# Effective width per footprint: tri-gate fins and stacked nanosheets

## Question

Three stacked silicon nanosheets, each 30 nm wide and 5 nm thick, are wrapped by a gate on all four faces. The stack occupies a layout cell of assumed width 50 nm. A competing array of tri-gate fins has an assumed fin width of 6 nm and an assumed fin pitch of 25 nm.

1. Derive the effective width per unit layout width of both structures, and the fin height at which they are equal, by counting the gated perimeter.
2. Derive the same results from the gate capacitance, without presupposing that the effective width is the perimeter.
3. State what each route assumes.
4. Evaluate the break-even height, and bound its shift for an assumed oxide thickness of 1 nm.
5. Find how the sheet result changes when the sheets are widened at fixed spacing between stacks.

## Conventions

All cross-sections are perpendicular to the current. Layout width is measured in the wafer plane, also perpendicular to the current.

| Symbol | Meaning |
|---|---|
| $W,\ T,\ N$ | sheet width, sheet thickness, number of sheets in a stack |
| $p_s$ | width of the cell that holds one stack |
| $W_f,\ H$ | fin width, gated fin height |
| $p_f$ | fin pitch |
| $\rho_s,\ \rho_f$ | effective width per unit layout width, sheets and fins |
| $H^*$ | fin height at which $\rho_f=\rho_s$ |

The two pitches are separate quantities, because one sheet cell may hold the footprint of several fins.

## Part 1. Derivation by perimeter (5 marks)

Here the effective width $W_\text{eff}$ is defined as the length of the body outline that faces the gate.

**Fins.** The gate covers two side walls of height $H$ and the top of width $W_f$. The base joins the substrate and is not gated. One fin therefore has

$$W_\text{eff,f}=2H+W_f .$$

A layout width $n\,p_f$ holds $n$ fins, so $n$ cancels:

$$\rho_f=\frac{n(2H+W_f)}{n\,p_f}=\frac{2H+W_f}{p_f}.$$

**Sheets.** Each sheet has two gated faces of width $W$ and two of width $T$, which gives $2(W+T)$. The $N$ sheets lie above one another and share one footprint:

$$\rho_s=\frac{2N(W+T)}{p_s}.$$

**Break-even.** Setting $\rho_f=\rho_s$ gives

$$2H^*+W_f=2N(W+T)\,\frac{p_f}{p_s},$$

$$\boxed{H^*=N(W+T)\,\frac{p_f}{p_s}-\frac{W_f}{2}}$$

A positive break-even height requires $2N(W+T)\,p_f/p_s>W_f$. Since $\rho_f$ increases with $H$, fins taller than $H^*$ have the larger effective width per footprint, and shorter fins have the smaller.

## Part 2. Derivation by capacitance (9 marks)

Here the effective width is defined by comparison with a planar capacitor. A planar gate of width $w$ on an oxide of thickness $t$ and permittivity $\varepsilon$ has the capacitance $\varepsilon w/t$ per unit channel length, without edge fields. For a body with capacitance $C'$ per unit channel length, let

$$w(t)=\frac{t\,C'}{\varepsilon},\qquad W_\text{eff}=\lim_{t\to0}w(t).$$

**Energy form.** The body surface is at potential 0 and the gate at $V$. Write the potential in the oxide as $Vu$, with $u=0$ on the body and $u=1$ on the gate. Equating $\tfrac12C'V^2$ to the field energy gives

$$\frac{C'}{\varepsilon}=\int_\Omega|\nabla u|^2\,dA ,$$

where $\Omega$ is the oxide cross-section. By Dirichlet's principle, the solution of Laplace's equation minimises this integral among continuous, piecewise smooth functions with the same values on the conductors.

**Upper bound for one sheet.** Let the gate surface lie at distance $t$ from the body. Then $\Omega$ consists of four rectangles on the flat faces and four quarter discs of radius $t$ at the corners. Its area is

$$A_\Omega=2(W+T)t+\pi t^2 .$$

Take the trial function $u=d/t$, where $d$ is the distance from the body. It meets both boundary conditions and is continuous between rectangles and quarter discs. Inside each piece $|\nabla u|=1/t$, so

$$\frac{C'}{\varepsilon}\le\frac{A_\Omega}{t^2}=\frac{2(W+T)}{t}+\pi .$$

**Lower bound for one sheet.** Now let $u$ be the true solution. Omitting the quarter discs cannot increase the integral, because the integrand is non-negative. On a flat face, follow a normal from the body at $s=0$ to the gate at $s=t$. The Cauchy–Schwarz inequality gives

$$1=\left(\int_0^t\frac{\partial u}{\partial s}\,ds\right)^2\le t\int_0^t\left(\frac{\partial u}{\partial s}\right)^2ds .$$

Each normal thus contributes at least $1/t$ per unit face width. Integration over the four faces gives $C'/\varepsilon\ge2(W+T)/t$. Multiplying both bounds by $t$,

$$2(W+T)\le w_s(t)\le2(W+T)+\pi t .$$

As $t\to0$ the bounds meet, and $W_\text{eff,s}=2(W+T)$ per sheet.

**Fin.** Let no electric flux cross the isolation plane at the fin foot. This is the natural boundary condition of the energy minimum, so trial functions need no prescribed value there. The oxide now has two rectangles of height $H$, one of width $W_f$ and two quarter discs. The same two arguments give

$$2H+W_f\le w_f(t)\le2H+W_f+\frac{\pi t}{2},$$

and hence $W_\text{eff,f}=2H+W_f$.

**Footprint and break-even.** Gate metal separates the oxide shells of neighbouring bodies, so their capacitances add. Division by the layout widths in the limit $t\to0$ gives

$$\rho_f=\frac{2H+W_f}{p_f},\qquad \rho_s=\frac{2N(W+T)}{p_s}.$$

For finite $t$, write $w_f=2H+W_f+at$ with $0\le a\le\pi/2$, and $w_s=2(W+T)+bt$ with $0\le b\le\pi$. Let $H_t$ be a fin height at which the capacitances per footprint agree, $w_f/p_f=Nw_s/p_s$. Solving for it,

$$H_t=N(W+T)\frac{p_f}{p_s}-\frac{W_f}{2}+\frac t2\left(\frac{Np_f}{p_s}\,b-a\right).$$

Inserting the extreme values of $a$ and $b$ gives

$$H^*-\frac{\pi t}{4}\ \le\ H_t\ \le\ H^*+\frac{\pi N p_f}{2p_s}\,t .$$

Both limits tend to the boxed $H^*$ as $t\to0$. The capacitance therefore leads to the same break-even height as the perimeter.

## Part 3. What each route assumes (3 marks)

**Both routes** assume rectangular bodies that are uniform along the channel, periodic layouts, fins gated on three faces and sheets gated on four.

**The perimeter route** assumes its definition of effective width. It needs no oxide thickness and no field solution. To read $H^*$ as a break-even in current, one further premise is needed: every gated face carries the same current per unit width. The current is then that common value times $W_\text{eff}$.

**The capacitance route** assumes:

- a body surface at one potential, common to all bodies;
- an oxide of uniform permittivity and thickness, with outer corners rounded at radius $t$;
- no flux through the isolation plane at the fin foot;
- oxide shells that do not overlap, with gate metal between them;
- the limit $t\to0$ for the boxed result, or the stated bounds for finite $t$.

It does not assume that corners contribute nothing; the bounds show that their contribution to $w(t)$ vanishes in the limit. Its break-even is one of gate charge at equal $V$, since the charge per unit channel length is $C'V$.

## Part 4. Numerical values (4 marks)

One sheet has a gated perimeter of 70 nm, and the stack of three has 210 nm. Per unit layout width,

$$\rho_s=4.20.$$

The break-even fin height is

$$H^*=49.5\ \text{nm}.$$

Check: a fin of this height has a gated perimeter of 105 nm. Division by the fin pitch returns $\rho_f=4.20$.

For the assumed oxide thickness, the capacitance break-even lies between 48.7 nm and 51.9 nm.

If $m$ fins share the footprint of one sheet cell, then $p_f=p_s/m$ and

$$H^*=\frac{N(W+T)}{m}-\frac{W_f}{2}.$$

With the sheet cell and fin width unchanged, this gives:

| Fins per sheet cell, $m$ | Fin pitch (nm) | Break-even height (nm) |
|---|---|---|
| 1 | 50 | 102 |
| 2 | 25 | 49.5 |
| 3 | 16.7 | 32 |

These heights belong to the model layout, because they rest on the assumed fin width, and the densities rest on the assumed cell width.

Setting $\rho_f=\rho_s$, the break-even step of Part 1, is shown graphically by plotting $\rho_f$ against the gated fin height for one, two and three fins per sheet cell, together with the constant $\rho_s$ of the three-sheet stack. The cell width is held at 50 nm, the fin width at 6 nm, and the sheets at 30 nm by 5 nm. Each fin line crosses the sheet level at its break-even height in the table, and the crossing moves to shorter fins as more of them share the cell.

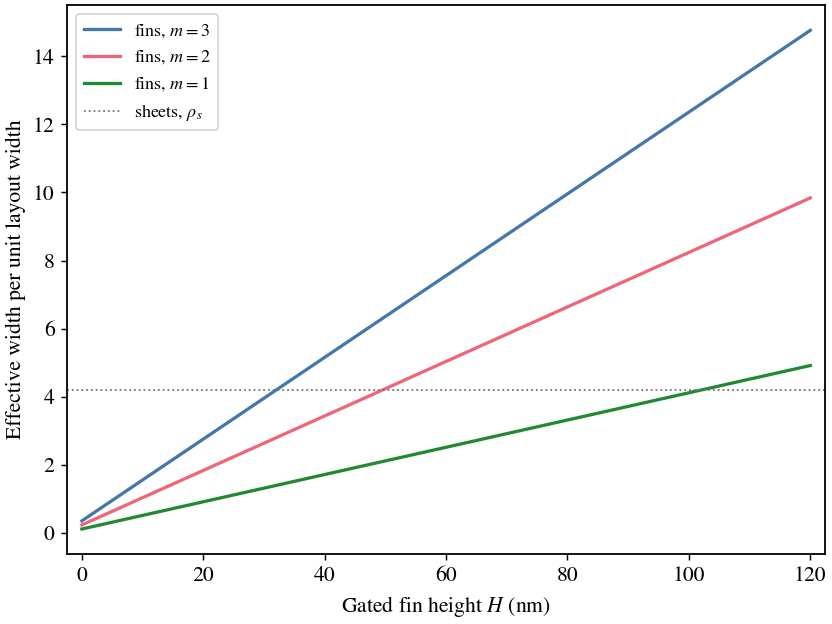

## Part 5. Widening the sheets (3 marks)

Let $g=p_s-W$ be the lateral spacing between neighbouring stacks, and hold it fixed. Then

$$\rho_s=\frac{2N(W+T)}{W+g},\qquad
\frac{\partial\rho_s}{\partial W}=\frac{2N(g-T)}{(W+g)^2}.$$

Wider sheets raise the effective width per footprint if $g>T$. In the model layout $g$ is 20 nm, which exceeds the sheet thickness, so widening helps. The gain is bounded: $\rho_s\to2N$ as $W\to\infty$, which is 6 for three sheets. In that limit the top and bottom faces cover the whole footprint, and the side faces and the spacing no longer affect the ratio.

Adding a sheet at fixed $W$ and $p_s$ raises $\rho_s$ by $2(W+T)/p_s$ without such a bound in this geometry. The matching fin must then grow by $(W+T)p_f/p_s$, which is 17.5 nm per added sheet in the model layout.